# Which corrections matter in a cold magnet?

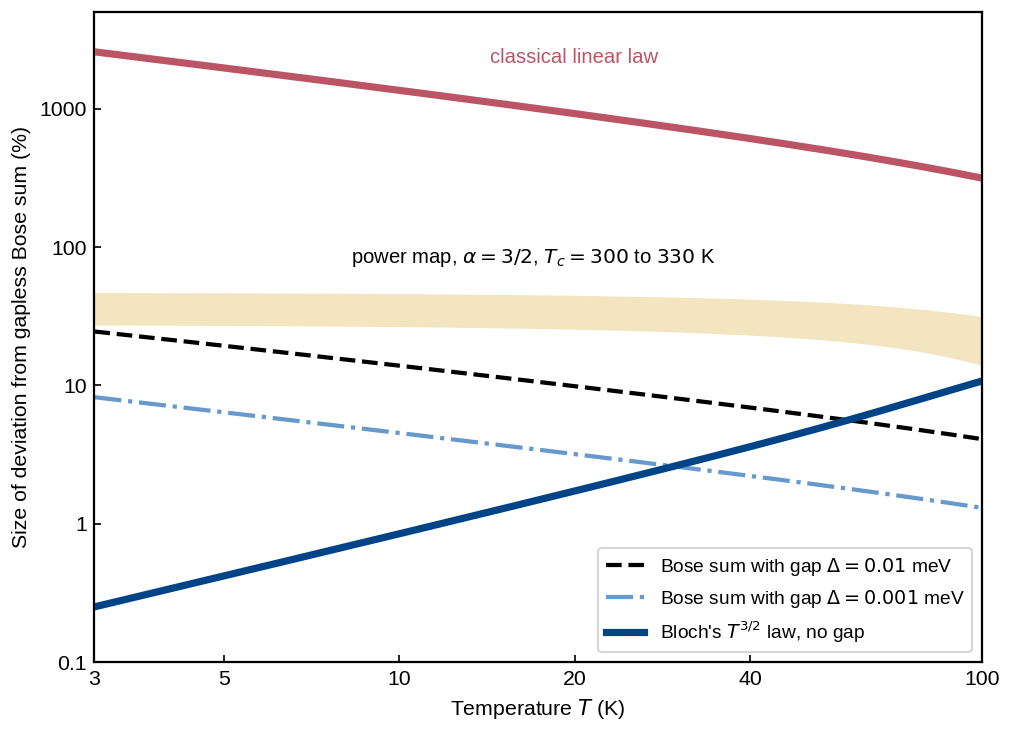

Heating a ferromagnet sets off spin waves, and each quantum of a wave lowers the magnetization a little. The figure is calculated for a model crystal with spin 1 on a simple cubic lattice. Its reference is the magnetization loss found by adding up independent quantum spin waves whose energies start from zero. Each line shows how far the loss shifts when one ingredient is changed.

The top line treats the spins classically. Where it passes 1000%, the predicted loss is eleven times the reference. Quantum theory is therefore essential over the whole range drawn. The yellow band shows a classical model with a rescaled temperature, for two estimates of the ordering temperature $T_c$. It does far better, but still misses by tens of per cent over most of the range.

The two broken lines show the effect of a gap $\Delta$, a minimum energy for every spin wave. At 3 K the thermal energy $kT$ is 0.26 meV, so a gap of 0.01 meV is only 4% of it. Now read the dashed line at its left end: the loss changes by several times that percentage. The cheapest waves hold the most quanta each, about $kT$ divided by the wave's energy. The gap adds to that energy, and where the energy was tiny, even a small addition removes most of the quanta.

Compare the broken lines at 10 K: about 14% and 4.5%, a ratio of 3.1. The gaps differ by a factor of 10, and $\sqrt{10}\approx3.2$. For small gaps, the effect grows roughly as $\sqrt{\Delta/kT}$, so making the gap ten times smaller removes only about two thirds of its effect.

The rising blue line is the error of Bloch's $T^{3/2}$ law, which simplifies the energies of the shorter waves. Its crossing with each broken line marks a change of priorities: to the left, the gap matters more; to the right, the shorter waves do. Find where the blue line reaches 1%. At that temperature, even the smaller gap matters about four times as much.